# Two trapped particles with a contact interaction: spectra in one, two and three dimensions

## Problem

Two particles of equal mass $m$ move in an isotropic harmonic trap of angular frequency $\omega$ in $d=1$, 2 or 3 dimensions and interact at zero separation.

1. Separate the relative motion.
2. Find the energies of the states on which the interaction acts, for each $d$.
3. Show how many levels there are and where they lie.
4. Evaluate the lowest levels of two $^6$Li atoms in an elongated microtrap.

## Premises and conventions

The reduced mass is $\mu=m/2$, the oscillator length of the relative motion is $b=\sqrt{\hbar/(\mu\omega)}$, and the relative energy is $E\,\hbar\omega$, so that $E$ is a pure number. The separation is $\mathbf r=\mathbf r_1-\mathbf r_2$, with $r=|\mathbf r|$ and $\rho=r/b$. The interactions are defined as follows.

- **$d=3$:** the regularised pseudopotential with scattering length $a_3$,
$$V\psi=\frac{2\pi\hbar^2a_3}{\mu}\,\delta^{3}(\mathbf r)\,\frac{\partial}{\partial r}(r\psi).$$
- **$d=1$:** $V=g\,\delta(x)$ with $x=x_1-x_2$, and the length $a_1=-\hbar^2/(\mu g)$.
- **$d=2$:** the boundary condition $\psi\propto\ln(r/a_2)$ for $r\to0$, with $a_2>0$. This convention defines $a_2$.

The scattering lengths do not depend on energy. Bound states are square-integrable. $\Gamma$ is the gamma function, $\digamma=\Gamma'/\Gamma$ the digamma function, and $\gamma$ Euler's constant.

## Step 1: Separation

Put $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$. Then $\mathbf r_{1,2}=\mathbf R\pm\mathbf r/2$ and $r_1^2+r_2^2=2R^2+r^2/2$, so

$$\tfrac12m\omega^2(r_1^2+r_2^2)=\tfrac12(2m)\omega^2R^2+\tfrac12\mu\omega^2r^2 .$$

With the conjugate momenta $\mathbf p_{1,2}=\mathbf P/2\pm\mathbf p$ the kinetic energy is

$$\frac{p_1^2+p_2^2}{2m}=\frac{P^2}{2(2m)}+\frac{p^2}{2\mu}.$$

The interaction contains $\mathbf r$ alone. The centre of mass is therefore a free oscillator of frequency $\omega$, and the relative motion obeys

$$\left[-\frac{\hbar^2}{2\mu}\nabla^2+\frac12\mu\omega^2r^2+V\right]\psi=E\hbar\omega\,\psi .$$

**States that are not shifted.** In $d=1$ the odd states vanish at $x=0$, where $\delta(x)$ acts, and keep $E=3/2+2n$. In $d=2$ and $d=3$, states with nonzero angular momentum $l$ could behave near the origin as $r^{l}$ or as $r^{-l}$ ($d=2$), $r^{-l-1}$ ($d=3$). The second form is not square-integrable, and the first vanishes at the origin. These states keep their oscillator energies. What remains is the isotropic sector, which in $d=1$ means the even states.

## Step 2: The solution that decays

For $\rho>0$ the isotropic sector obeys

$$\psi''+\frac{d-1}{\rho}\psi'+(2E-\rho^2)\psi=0 .$$

Write $\psi=e^{-\rho^2/2}f(z)$ with $z=\rho^2$. The derivatives are

$$\psi'=e^{-\rho^2/2}\,\rho\,(2f'-f),\qquad
\psi''=e^{-\rho^2/2}\left[4zf''+(2-4z)f'+(z-1)f\right],$$

where primes on $f$ mean $d/dz$. Inserting them and dividing by $4e^{-\rho^2/2}$ gives Kummer's equation

$$zf''+(c-z)f'-\alpha f=0,\qquad c=\frac d2,\quad \alpha=\frac d4-\frac E2 .$$

One solution is Tricomi's function $U(\alpha,c,z)$, which behaves as $z^{-\alpha}$ for $z\to\infty$. It makes $\psi$ decay as a Gaussian times a power.

A second solution $f_2$ has the Wronskian $Uf_2'-U'f_2=Cz^{-c}e^{z}$ with $C\neq0$. Hence $(f_2/U)'=Cz^{-c}e^z/U^2$, and beyond the last zero of $U$ integration gives $f_2\sim Cz^{\alpha-c}e^{z}$. Then $\psi$ grows as $e^{+\rho^2/2}$ times a power and is not square-integrable. So, up to a factor,

$$\psi=e^{-\rho^2/2}\,U(\alpha,c,\rho^2).$$

For non-integer $c$, with Kummer's series $M(\alpha,c,z)=1+\alpha z/c+\dots$, the connection formula is

$$U(\alpha,c,z)=\frac{\Gamma(1-c)}{\Gamma(\alpha-c+1)}M(\alpha,c,z)+\frac{\Gamma(c-1)}{\Gamma(\alpha)}z^{1-c}M(\alpha-c+1,2-c,z).$$

The contact condition at $\rho\to0$ now selects $E$.

## Step 3: Three dimensions

**Contact condition.** Let $\psi=A/r+B+O(r)$. Since $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$, the kinetic term contains $(2\pi\hbar^2/\mu)A\,\delta^3(\mathbf r)$. Since $\partial_r(r\psi)\to B$, the interaction contributes $(2\pi\hbar^2/\mu)a_3B\,\delta^3(\mathbf r)$. The other terms contain no delta function, so $A+a_3B=0$ and

$$\psi\propto\frac1r-\frac1{a_3}\propto\frac1\rho-\frac b{a_3}\qquad(r\to0).$$

**Energy.** Here $c=3/2$ and $\alpha=3/4-E/2$. With $\Gamma(1/2)=\sqrt\pi$ and $\Gamma(-1/2)=-2\sqrt\pi$,

$$\psi=\sqrt\pi\left[\frac{1}{\Gamma(\frac34-\frac E2)}\,\frac1\rho-\frac{2}{\Gamma(\frac14-\frac E2)}\right]+O(\rho).$$

Comparison of the two coefficients gives

$$\frac{2}{\Gamma(\frac14-\frac E2)}=\frac{b}{a_3}\,\frac{1}{\Gamma(\frac34-\frac E2)} .$$

If $1/\Gamma(\frac34-\frac E2)$ vanished, then $E=3/2+2n$ and $\frac14-\frac E2=-n-\frac12$, where $1/\Gamma$ is not zero. The equation would fail for finite $b/a_3$. Division is therefore allowed:

$$\boxed{F(E)\equiv\frac{2\,\Gamma(\frac34-\frac E2)}{\Gamma(\frac14-\frac E2)}=\frac b{a_3}}$$

At unitarity, $b/a_3=0$, the denominator has a pole: $\frac14-\frac E2=-n$, so $E=\frac12+2n$ with $n=0,1,2,\dots$

## Step 4: One dimension

**Contact condition.** Integrating the Schrödinger equation across $x=0$ gives

$$\psi'(0^+)-\psi'(0^-)=\frac{2\mu g}{\hbar^2}\psi(0),$$

with derivatives with respect to $x$. For an even state $\psi'(0^-)=-\psi'(0^+)$, hence

$$\frac{\psi'(0^+)}{\psi(0)}=\frac{\mu g}{\hbar^2}=-\frac1{a_1}.$$

**Energy.** Here $c=1/2$ and $\alpha=1/4-E/2$. For $x>0$,

$$\psi=\sqrt\pi\left[\frac1{\Gamma(\frac34-\frac E2)}-\frac{2\rho}{\Gamma(\frac14-\frac E2)}\right]+O(\rho^2).$$

The logarithmic derivative with respect to $\rho$ at $0^+$ is $-F(E)$, and the contact condition sets it to $-b/a_1$. Therefore

$$\boxed{F(E)=\frac b{a_1}=-\tilde g,\qquad \tilde g=\frac{g}{\hbar\omega b}}$$

where $\hbar\omega b=\hbar^2/(\mu b)$ was used. This is the three-dimensional equation with $a_3$ replaced by $a_1$. The reason is that $u=\rho\psi$ in $d=3$ obeys $u''+(2E-\rho^2)u=0$ with $u'(0)/u(0)=-b/a_3$, which is the half-line problem of the even states. The physical meaning differs: $b/a_1=0$ is the case without interaction, whereas $b/a_3=0$ is unitarity.

## Step 5: Two dimensions

Here $c=1$ and $\alpha=1/2-E/2$. The connection formula is taken at $c=1+s$ in the limit $s\to0$. Its leading part for small $z$ is

$$\frac{\Gamma(-s)}{\Gamma(\alpha-s)}+\frac{\Gamma(s)}{\Gamma(\alpha)}z^{-s}.$$

Use $\Gamma(\pm s)=\pm1/s-\gamma+O(s)$, $\;1/\Gamma(\alpha-s)=[1+s\digamma(\alpha)]/\Gamma(\alpha)+O(s^2)$ and $z^{-s}=1-s\ln z+O(s^2)$. The terms in $1/s$ cancel, and

$$U(\alpha,1,z)=-\frac{1}{\Gamma(\alpha)}\left[\ln z+\digamma(\alpha)+2\gamma\right]+O(z\ln z).$$

With $z=\rho^2$ the bracket is $2\left[\ln\rho+\tfrac12\digamma(\alpha)+\gamma\right]$. The contact condition requires proportionality to $\ln(r/a_2)=\ln\rho+\ln(b/a_2)$. Hence

$$\boxed{\digamma\!\left(\frac12-\frac E2\right)=2\ln\frac b{a_2}-2\gamma}$$

At $\alpha=-n$ the logarithm drops out of $U$ and a nonzero constant remains. Such a function violates the contact condition for finite $a_2$, so no root is lost.

## Step 6: Number and position of the levels

**$d=1$ and $d=3$.** Let $u(\rho,E)$ be the decaying solution of $u''=(\rho^2-2E)u$. Differentiation with respect to $E$ gives $\partial_Eu''=(\rho^2-2E)\,\partial_Eu-2u$, so

$$\frac{d}{d\rho}\left(u'\,\partial_Eu-u\,\partial_Eu'\right)=2u^2 .$$

Integrate from 0 to $\infty$, where $u$ and $\partial_Eu$ vanish, and divide by $u(0)^2$. Since $F=-u'(0)/u(0)$,

$$\frac{dF}{dE}=-\frac{2}{u(0)^2}\int_0^\infty u^2\,d\rho<0 .$$

$F$ falls strictly between its poles $E=\frac32+2n$. For $E\to-\infty$ the ratio theorem $\Gamma(y+s)/\Gamma(y+t)\sim y^{s-t}$ gives $F\sim\sqrt{-2E}\to+\infty$. In each of the intervals

$$E<\tfrac32,\qquad \tfrac32+2n<E<\tfrac72+2n\quad(n=0,1,2,\dots)$$

$F$ thus runs from $+\infty$ to $-\infty$ and takes each real value once. Each interval contains one level.

How do the levels move within these intervals as the scattering length changes? The three lowest roots of $F(E)=b/a_d$ are plotted against $b/a_d$, where $a_d$ stands for $a_1$ or $a_3$, with horizontal lines at the poles $E=\frac32$ and $\frac72$. Every level falls as $b/a_d$ grows, but only the lowest drops to negative energies, while the upper two remain above the poles that bound them from below.

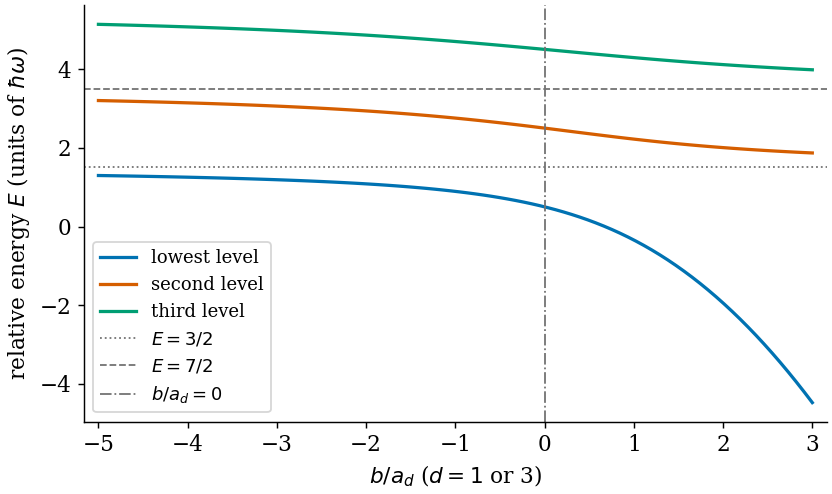

In $d=1$, $F=-\tilde g$ turns the derivative into

$$\frac{dE}{d\tilde g}=\frac{u(0)^2}{\int_{-\infty}^{\infty}u^2\,d\rho},$$

with $u$ continued evenly. This is the Hellmann–Feynman theorem for $\tilde g\,\delta(\rho)$.

For $a_3\to0^+$ the lowest level follows from $\sqrt{-2E}\sim b/a_3$, so its energy tends to $-\hbar^2/(2\mu a_3^2)$. The trap frequency has dropped out.

**$d=2$.** Since $\digamma'(\alpha)=\sum_{k\ge0}(k+\alpha)^{-2}>0$, the left side of the two-dimensional equation falls with $E$ between its poles $E=1+2n$. It tends to $+\infty$ for $E\to-\infty$, so there is one level below $E=1$ and one between each pair of neighbouring poles. For $a_2\to0$, $\digamma(\frac12+y)\sim\ln y$ with $y=-E/2$ gives $E\sim-2e^{-2\gamma}(b/a_2)^2$.

## Step 7: Two $^6$Li atoms in an elongated microtrap

**Model.** The transverse motion is taken to stay in its ground state, and its constant energy is left out. The axial motion is then the case $d=1$. A $^6$Li atom consists of 3 protons, 3 neutrons and 3 electrons, an odd number of fermions, and is itself a fermion. The two atoms occupy two internal states in the antisymmetric combination, so their spatial state is even under exchange and the interaction acts.

**Data.** The atomic mass is $m=$ 6.015 amu and the axial frequency $\omega/2\pi=$ 1500 Hz. The one-dimensional scattering length is an assumed parameter of the model, $a_1=$ −800 nm. Its negative sign means repulsion, because $g=-\hbar^2/(\mu a_1)>0$.

**Evaluation.**

- Oscillator length: $b=\sqrt{\hbar/(\mu\omega)}=$ 1500 nm.
- Coupling: $g=$ 2.78 × 10⁻³⁶ J m, or $\tilde g=-b/a_1=$ 1.87.
- Equation to solve: $F(E)=b/a_1=$ −1.87.

As $F$ is negative, the two lowest roots lie in $\frac12<E<\frac32$ and $\frac52<E<\frac72$:

| Even level | $E$ without interaction | $E$ with interaction | Shift divided by $h$ (Hz) |
|---|---|---|---|
| $n=0$ | 1/2 | 1.066 | 848 |
| $n=1$ | 5/2 | 2.917 | 626 |

The repulsion raises both levels, and each stays below the next odd level, at $E=\frac32$ and $\frac72$. With the centre of mass in its ground state, which adds $\frac12\hbar\omega$, the lowest axial energy of the pair in this sector is

$$E_{\text{pair}}=\left(E_0+\tfrac12\right)\hbar\omega,$$

which corresponds to $E_{\text{pair}}/h=$ 2350 Hz. The excitation from $n=0$ to $n=1$ at fixed centre-of-mass state has the frequency $(E_1-E_0)\,\omega/2\pi=$ 2780 Hz. These values belong to the model with the assumed $a_1$.